# Laser-energy dispersion of the graphene D and 2D lines

**Premises.** I model defective graphene excited at $E_L=$ 2.41 eV. Electron wave vectors $\mathbf k$ and $\mathbf k'$ are measured from K and K′, and the bands are $\pm\hbar v k$ with an assumed $v=$ 10⁶ m/s. I neglect the photon wave vector and the phonon energy in the resonance conditions. The electron backscatters between valleys, $\mathbf k'\parallel-\mathbf k$.

I write the electron's wave-vector change as $(\mathbf K'-\mathbf K)+\mathbf q$. Since $\mathbf K'-\mathbf K$ is equivalent to $\mathbf K$, the phonon is displaced by $q=|\mathbf q|$ from a zone corner. Its angular frequency is taken as $\omega(q)=\omega_0+sq$, with an assumed slope $s=$ 6000 m/s.

## Wrong attempt

**This attempt is wrong.** The vertical transition gives

$$2\hbar v k=E_L,\qquad k=\frac{E_L}{2\hbar v}.$$

The phonon has to turn the electron around, so I give it the electron's own wave vector:

$$q=k=\frac{E_L}{2\hbar v}.$$

The D line contains one phonon, and I obtain

$$\frac{d\omega_D}{dE_L}=\frac{s}{2\hbar v}\qquad\text{(wrong)},$$

or 24.2 cm⁻¹/eV as a Raman shift $\omega/(2\pi c)$.

## Symptom

I follow the electron. A change of length $k$ directed against $\mathbf k$ leaves $\mathbf k'=0$, the tip of the K′ cone. The electron's energy has dropped from $E_L/2$ to zero, a loss of 1.205 eV. But I neglected the phonon energy, so this step had to conserve the electron's energy. The attempt contradicts its own premise.

## Faulty line

The fault is $q=k$. That change reduces the electron's wave vector, measured from the valley centre, to zero; it does not reverse it.

## Mended derivation

Energy conservation on the cones requires $|\mathbf k'|=|\mathbf k|=k$. For an angle $\theta$ between the two vectors,

$$q=|\mathbf k'-\mathbf k|=2k\sin\frac{\theta}{2},\qquad 0\le\theta\le\pi.$$

Backscattering means $\theta=\pi$, which also gives the largest $q$:

$$q=2k=\frac{E_L}{\hbar v}.$$

Here $q=$ 3.66 nm⁻¹.

The electron's energy falls to zero at $q=k$ and climbs back to its starting value $E_L/2$ at $q=2k$. The curve is $\hbar v|k-q|$, the energy on the upper K′ cone after a wave-vector change of length $q$ directed against $\mathbf k$, with $E_L=$ 2.41 eV and $v=$ 10⁶ m/s held fixed.

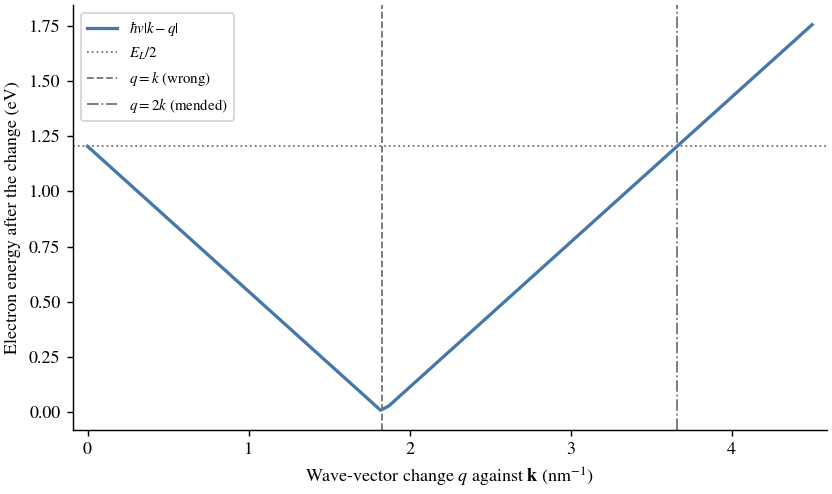

For the D line, one phonon is emitted and a defect returns the electron elastically to its first valley. Hence $\omega_D=\omega(q)$ and

$$\boxed{\frac{d\omega_D}{dE_L}=\frac{1}{\hbar v}\frac{d\omega}{dq}=\frac{s}{\hbar v}}$$

For the 2D line, a second phonon of opposite wave vector returns the electron. Time-reversal symmetry gives both phonons the same frequency, so $\omega_{2D}=2\omega(q)$ and

$$\boxed{\frac{d\omega_{2D}}{dE_L}=\frac{2s}{\hbar v}}$$

## Size of the error

The slip halves both rates. It also halves the part of each Raman shift that depends on $q$: $sq/(2\pi c)$ for D and twice that for 2D. At 2.41 eV the model gives:

| Quantity | Wrong | Mended |
|---|---:|---:|
| D rate (cm⁻¹/eV) | 24.2 | 48.4 |
| 2D rate (cm⁻¹/eV) | 48.4 | 96.8 |
| D shift above $\omega_0/(2\pi c)$ (cm⁻¹) | 58.3 | 117 |
| 2D shift above $2\omega_0/(2\pi c)$ (cm⁻¹) | 117 | 233 |

With the same $\omega_0$, the slip therefore places the D line 58.3 cm⁻¹ too low and the 2D line 117 cm⁻¹ too low.